# Reading ethanol layers on basal-plane alumina from a force curve

## Conventions

- $z$: height of the apex molecule's centre of mass above the surface, at one fixed lateral site. It grows away from the surface.
- $h=z+\text{const}$: tip height on the instrument scale. The constant is unknown.
- $F>0$: repulsive, pushing the tip away from the surface.
- $\rho(z)$: number density of ethanol centres of mass along this line, without the tip. $\rho_0$: its bulk value.
- $D=F/k_c$: static deflection of a lever of stiffness $k_c$, positive away from the surface.
- *Inner flank*: the side of a layer that faces the surface. *Outer flank*: the side that faces the bulk.

## The problem

The readings below are made for this exercise and rounded as data are. They describe three successive extrema of a static force curve in ethanol at 298 K.

| Extremum | Height $h$ / nm | Deflection $D$ / nm |
|---|---|---|
| 1, repulsive | 0.31 | 0.052 |
| 2, attractive | 0.55 | −0.034 |
| 3, repulsive | 0.77 | 0.022 |

Every height has standard error $\sigma_h=$ 0.01 nm and every deflection $\sigma_D=$ 0.002 nm, all independent. The stiffness is $k_c=$ 1.2 N/m, with a relative standard error $s_k$ of 8 %. The heights already include the lever's deflection.

**Find** the layer spacing $d$, the decay length $\lambda$, the height $h_p$ of the density peak between extrema 1 and 2, and the density there. Give their errors.

## Step 1: from density to force

Premises of the solvent-tip approximation:

1. The apex is one ethanol molecule, which interacts with surface and liquid as any other ethanol molecule does.
2. The tip fixes its centre of mass at $\mathbf r$ and leaves its orientation and internal coordinates free.
3. The rest of the tip neither disturbs the liquid nor adds a force.
4. The liquid is classical and in equilibrium at temperature $T$.

Let $X$ stand for all coordinates other than $\mathbf r$, and let $U$ be the potential energy. For $N$ molecules,

$$\rho(\mathbf r)=\frac{N}{Z}\int e^{-U(\mathbf r,X)/k_BT}\,dX .$$

Differentiate and divide by $\rho$:

$$k_BT\,\frac{\nabla\rho}{\rho}=\frac{\int(-\nabla_{\mathbf r}U)\,e^{-U/k_BT}dX}{\int e^{-U/k_BT}dX}=\langle-\nabla_{\mathbf r}U\rangle_{\mathbf r}.$$

The right side is the mean force on the held molecule. Hence

$$W=-k_BT\ln\frac{\rho}{\rho_0},\qquad F(z)=-\frac{dW}{dz}=\frac{k_BT}{\rho}\frac{d\rho}{dz}.$$

## Step 2: where the force peaks

Take a density minimum and the next density maximum farther out, with $\rho'>0$ between them.

- $F=0$ at both ends, because $\rho'=0$ there.
- $F>0$ in between. The repulsive maximum therefore lies strictly between them, on the **inner flank** of the layer.
- On the outer flank $\rho'<0$, so the force is attractive.

At the repulsive maximum $(\ln\rho)''=0$, which gives $\rho''=\rho'^2/\rho>0$. The density still curves upward there, so the force maximum cannot be the density peak.

## Step 3: a model for the layers

Three extrema do not fix a whole function. Assume that from extremum 1 outward $\ln(\rho/\rho_0)$ is a damped oscillation with period $d$ and decay length $\lambda$. Write

$$x=h-h_1,\quad k=\frac{2\pi}{d},\quad \kappa=\frac1\lambda,\quad \tan\chi=\frac{\kappa}{k},\quad 0<\chi<\frac{\pi}{2}.$$

With the phase chosen so that a repulsive maximum falls at $x=0$,

$$\ln\frac{\rho}{\rho_0}=B\,e^{-\kappa x}\sin(kx-2\chi),\qquad B>0.$$

Differentiation gives

$$F=F_1e^{-\kappa x}\left(\cos kx+\frac{\kappa}{k}\sin kx\right),\qquad F_1=k_BT\,kB,$$

$$\frac{dF}{dx}=-F_1\frac{k^2+\kappa^2}{k}\,e^{-\kappa x}\sin kx .$$

The force extrema are at $x=0,\ d/2,\ d,\dots$, with values $F_1,\ -F_1e^{-\kappa d/2},\ F_1e^{-\kappa d},\dots$

## Step 4: inversion

Extrema 1 and 3 give

$$d=h_3-h_1,\qquad L\equiv\ln\frac{D_1}{D_3}=\frac d\lambda,\qquad \lambda=\frac dL .$$

The stiffness cancels in $L$. Also $\tan\chi=L/2\pi$, so $\chi$ follows from the deflections alone.

The first force zero beyond $h_1$ satisfies $\cos(kx-\chi)=0$, that is $kx=\pi/2+\chi$. The force changes from repulsive to attractive there, so it is a density maximum:

$$h_p=h_1+g\,d,\qquad g=\frac14+\frac{1}{2\pi}\arctan\frac{L}{2\pi}.$$

Since $0<\chi<\pi/2$, the peak lies between $d/4$ and $d/2$ outside the force maximum. Its height follows from $\kappa x=Lg$ and $\sin(\pi/2-\chi)=\cos\chi$:

$$P\equiv\ln\frac{\rho(h_p)}{\rho_0}=\frac{k_cD_1d}{2\pi k_BT}\,\cos\chi\;e^{-Lg}.$$

**Numbers.**

- $d=$ 0.460 nm
- $L=$ 0.860, so $\lambda=$ 0.535 nm
- $g=$ 0.272, so $h_p=$ 0.435 nm
- $P=$ 0.871, so $\rho(h_p)/\rho_0=$ 2.39

## Step 5: test with the unused extremum

Extremum 2 has not been used. The model makes two demands on it.

**Position.** It should lie midway between the others. The residual $h_2-(h_1+h_3)/2$ is 0.010 nm. Its standard error is $\sqrt{3/2}\,\sigma_h=$ 0.012 nm.

**Depth.** Suppose the deflection scale has a zero offset $b$. The true deflections $D_i-b$ must obey $(D_2-b)^2=(D_1-b)(D_3-b)$. The $b^2$ terms cancel:

$$b=\frac{D_1D_3-D_2^2}{S},\qquad S=D_1+D_3-2D_2 .$$

Its derivatives are $(D_3-b)/S$, $-2(D_2-b)/S$ and $(D_1-b)/S$ with respect to $D_1,D_2,D_3$. Therefore

$$\sigma_b=\frac{\sigma_D}{S}\sqrt{(D_3-b)^2+4(D_2-b)^2+(D_1-b)^2}.$$

The result is $b=$ -0.0001 nm with $\sigma_b=$ 0.0012 nm. Both residuals are smaller than one standard error. The data give no reason to reject the model or to introduce an offset, and $b=0$ is taken below.

## Step 6: how the errors carry through

Treat the errors to first order. Two derivatives are needed:

$$g'=\frac{dg}{dL}=\frac{1}{4\pi^2+L^2},\qquad -\frac{\partial\ln P}{\partial L}=m=g+\frac{2L}{4\pi^2+L^2}.$$

In $m$, one $L/(4\pi^2+L^2)$ comes from $\cos\chi$ and the other from the $L$-dependence of $g$ in the exponent. The changes caused by each reading are:

| Reading | $\delta\lambda/\lambda$ | $\delta h_p$ | $\delta P/P$ |
|---|---|---|---|
| $h_1$ | $-\delta h_1/d$ | $(1-g)\,\delta h_1$ | $-\delta h_1/d$ |
| $h_3$ | $\delta h_3/d$ | $g\,\delta h_3$ | $\delta h_3/d$ |
| $D_1$ | $-\delta D_1/(LD_1)$ | $g'd\,\delta D_1/D_1$ | $(1-m)\,\delta D_1/D_1$ |
| $D_3$ | $\delta D_3/(LD_3)$ | $-g'd\,\delta D_3/D_3$ | $m\,\delta D_3/D_3$ |
| $k_c$ | 0 | 0 | $\delta k_c/k_c$ |

Add the squares for independent readings. With $\sigma_d^2=2\sigma_h^2$ and $\sigma_L^2=\sigma_D^2(D_1^{-2}+D_3^{-2})$,

$$\left(\frac{\sigma_\lambda}{\lambda}\right)^2=\frac{\sigma_d^2}{d^2}+\frac{\sigma_L^2}{L^2},$$

$$\sigma_{h_p}^2=\left[(1-g)^2+g^2\right]\sigma_h^2+(g'd)^2\sigma_L^2,$$

$$\left(\frac{\sigma_P}{P}\right)^2=\frac{\sigma_d^2}{d^2}+\sigma_D^2\left[\frac{(1-m)^2}{D_1^2}+\frac{m^2}{D_3^2}\right]+s_k^2 .$$

The bracket in $\sigma_{h_p}^2$ contains a correlation. An upward error in $h_1$ shortens $d$ by the same amount. Treating $h_1$ and $d$ as independent would give $1+2g^2$ in place of $1-2g+2g^2$.

For the density ratio, $\sigma_{\rho/\rho_0}=e^P\sigma_P$.

| Quantity | Value | Standard error |
|---|---|---|
| $d$ / nm | 0.460 | 0.0141 |
| $\lambda$ / nm | 0.535 | 0.0635 |
| $h_p$ / nm | 0.435 | 0.00786 |
| $P$ | 0.871 | 0.0820 |
| $\rho(h_p)/\rho_0$ | 2.39 | 0.196 |

Two consequences:

- The deflection term is the larger part of the error in $\lambda$. Better height readings alone cannot bring $\sigma_\lambda/\lambda$ below $\sigma_L/L=$ 0.11.
- The stiffness contributes more to $\sigma_P^2$ than all the readings together. It leaves $d$, $\lambda$ and $h_p$ untouched.

## Step 7: what the force maximum shows

The distance from force maximum to density peak is $gd=$ 0.125 nm. Its error follows from $\sigma_{gd}^2=g^2\sigma_d^2+(g'd)^2\sigma_L^2$ and is 0.0040 nm. The data thus resolve the difference between the two positions.

At the force maximum itself, $x=0$ gives

$$\ln\frac{\rho(h_1)}{\rho_0}=-B\sin2\chi=-\frac{k_cD_1d}{k_BT}\,\frac{2L}{4\pi^2+L^2}<0 .$$

Here $\rho(h_1)/\rho_0=$ 0.742. The strongest repulsion occurs where the liquid is *thinner* than in bulk. Labelling the force maxima as layers gives the right spacing $d$ but places every layer too close to the surface by $gd$.

The plot below shows the model force, divided by its value $F_1$ at extremum 1, and $\ln(\rho/\rho_0)$ from extremum 1 outward, for the inferred $d$ and $\lambda$ with $k_c=$ 1.2 N/m and $T=$ 298 K. The points are the three deflections divided by $D_1$. The force falls through zero at the density peak $h_p$, and each density maximum lies farther out than the force maximum before it.

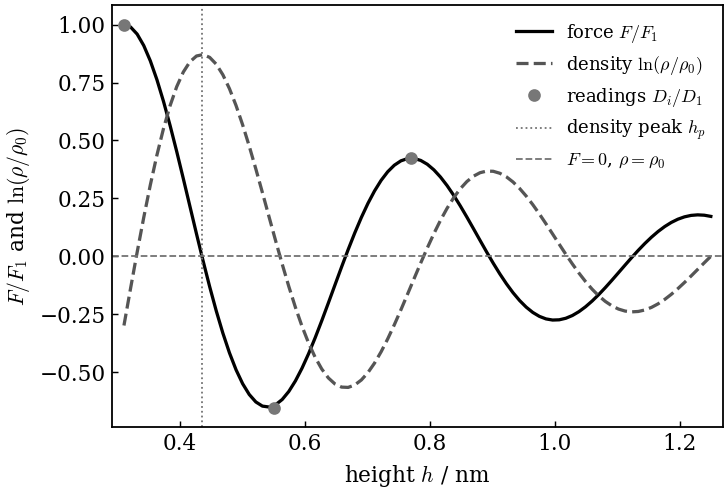

The same parameters give the next density extrema. Each half period reverses the sign of $\ln(\rho/\rho_0)$ and multiplies its size by $e^{-L/2}$.

| Density extremum | $h$ / nm | $\rho/\rho_0$ |
|---|---|---|
| maximum | 0.435 | 2.39 |
| minimum | 0.665 | 0.568 |
| maximum | 0.895 | 1.45 |

## Step 8: can this lever trace the curve?

With the lever base held at $h_b$, the total free energy is $\tfrac12k_c(h-h_b)^2+W(h)$. Equilibrium gives $k_c(h-h_b)=F$. Stability requires a positive second derivative:

$$k_c>\frac{dF}{dh}.$$

For $x\ge0$ the steepest rise of $F$ is at $kx=3\pi/2-\chi$. Inserting this in $dF/dx$ gives

$$\left(\frac{dF}{dh}\right)_{\max}=\frac{2\pi k_cD_1}{d\cos\chi}\exp\left[-L\left(\frac34-\frac{\chi}{2\pi}\right)\right].$$

The inferred parameters give 0.460 N/m, below the stated $k_c$. The static equilibrium is therefore stable from extremum 1 outward, and the three extrema can belong to one continuous curve.